Appendix: Line-edge-roughness floor of the position of an etched tungsten grating

Problem

An overlay target is a grating of N = 10 etched tungsten lines that run along y and are measured over a length L = 5000 nm. Each of its n edges, two for each line, has an rms roughness s = 3 nm, meaning one standard deviation of a single edge about its ideal straight position. Edge j lies at

x_j(y) = X + d_j + e_j(y),  0 ≤ y ≤ L,

where X is the position of the grating, d_j the known design offset of the edge and e_j its roughness. Angle brackets denote an average over an ensemble of gratings. The roughness has zero mean, different edges are independent, and each edge has the covariance

⟨e_j(y) e_j(y′)⟩ = s² exp(−|y − y′|/ξ).  (1)

The exponential form and the correlation length ξ = 25 nm are assumed, so the results belong to this model grating. The measurement is taken to return the edge positions without noise or bias. It estimates X as the mean of x_j(y) − d_j over all edges and the whole length.

(a) Derive the standard deviation σ of the position error and its form for ξ ≪ L, and evaluate both.

(b) Find the smallest standard deviation that a linear weighting of the same edge data can reach.

(c) Find σ if the two edges of each line have an assumed correlation coefficient ρ = 0.5.

(d) Overlay is the difference between the positions of two independent gratings, both with the statistics of part (a). How many lines does each need if three standard deviations of the overlay error must not exceed b = 0.2 nm?

Solution

(a) The mean displacement of edge j is

m_j = (1/L) ∫₀ᴸ e_j(y) dy.

Its variance V is the double integral of Eq. (1) over the square 0 ≤ y, y′ ≤ L, divided by L². Pairs of points with separation |y − y′| between u and u + du occupy an area 2(L − u) du of that square. Hence

V = (2s²/L²) ∫₀ᴸ (L − u) exp(−u/ξ) du = (2s²ξ/L) g,  (2)

g = 1 − (ξ/L)[1 − exp(−L/ξ)].

The position error of the grating is δ = (1/n) Σ m_j. It has zero mean, and the variances of its n independent terms add:

σ² = nV/n² = V/n = s²ξg/(NL).  (3)

The factor of two in Eq. (2) cancels against the two edges of each line. Since 1 − ξ/L < g < 1, the variance for ξ ≪ L follows by setting g = 1, which gives

σ₀ = s √(ξ/(NL)).  (4)

This is the error of a mean of NL/ξ = 2000 independent readings of standard deviation s, one for each length 2ξ of edge.

With the data, ξ/L = 0.00500 and g = 0.9950. The mean of one edge has the standard deviation √V = 0.299 nm. For the grating,

σ₀ = 3 nm × √[25 nm/(10 × 5000 nm)] = 0.06708 nm,

σ = σ₀√g = 0.06691 nm.

Equation (4) thus exceeds the finite-length result by 0.25 %. The functions e_j are fixed for a given grating, so measuring the same segments again returns the same δ, and repetition does not reduce this error.

(b) A linear estimate follows a rigid shift of the grating if its weights sum to one. Consider the one that gives extra weight to the two ends of every edge, with the error

δ* = Σ [∫₀ᴸ e_j(y) dy + ξe_j(0) + ξe_j(L)] / [n(L + 2ξ)].

Its weights sum to one. Equation (1) gives

∫₀ᴸ ⟨e_j(y) e_j(y′)⟩ dy′ = s²ξ[2 − exp(−y/ξ) − exp(−(L − y)/ξ)].

In the covariance of δ* with e_j(y), the two end terms cancel these two exponentials, leaving

⟨δ* e_j(y)⟩ = s²ξ/[N(L + 2ξ)]

at every point of every edge. Because the weights sum to one, this constant is also the variance of δ*.

Any other such estimate has the error δ* + D, where the weights in D sum to zero. Then ⟨δ*D⟩ = 0, and the variance is ⟨δ*²⟩ + ⟨D²⟩ ≥ ⟨δ*²⟩. The smallest standard deviation is therefore

σ_min = s √(ξ/[N(L + 2ξ)]) = 0.06675 nm,  (5)

which is 0.25 % below that of the plain mean. For ξ ≪ L, Eq. (5) reduces to Eq. (4), so in this limit σ₀ is the floor for all linear estimates with weights summing to one.

How long must the measured lines be for σ₀ to describe this floor? The plot shows σ, σ₀ and σ_min against L for N = 10, s = 3 nm and ξ = 25 nm: the three merge and fall as 1/√L once L ≫ ξ. For L near or below ξ, σ₀ clearly overestimates the error, while σ and σ_min stay close together and level off toward s/√(2N) = 0.671 nm, the error of a single reading on each edge.

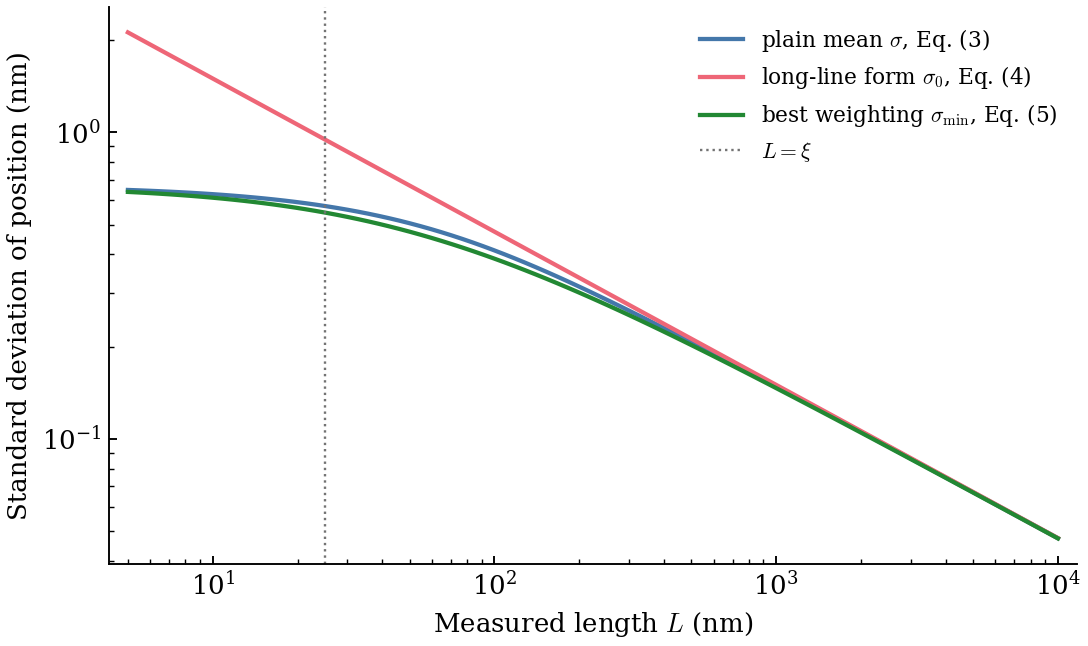

(c) Let the cross-covariance of the two edges of a line be ρ times Eq. (1), with different lines still independent. The two edge means then have the covariance ρV, and the line centre has the variance (V + V + 2ρV)/4 = V(1 + ρ)/2. Averaging over N lines gives

σ_ρ = σ √(1 + ρ) = 0.06691 nm × √(1 + 0.5) = 0.0820 nm.

Edges that move together (ρ = 1) raise σ by a factor √2. Edges that move oppositely (ρ = −1) change the line width and leave the centre in place.

(d) The variances of the two independent gratings add, so the overlay error has the standard deviation √2 σ. With 10 lines in each grating, 3√2 σ = 0.284 nm, which exceeds b. By Eq. (4), the condition 3√2 σ₀ ≤ b requires a total line length

NL ≥ 2(3s)²ξ/b² = 1.012 × 10⁵ nm.

At L = 5000 nm this means N ≥ 20.25. The finite-length result, Eq. (3), gives 3√2 σ = 0.2007 nm for 20 lines, which is above b, and 0.1959 nm for 21 lines, which is below it. Each grating needs at least 21 lines.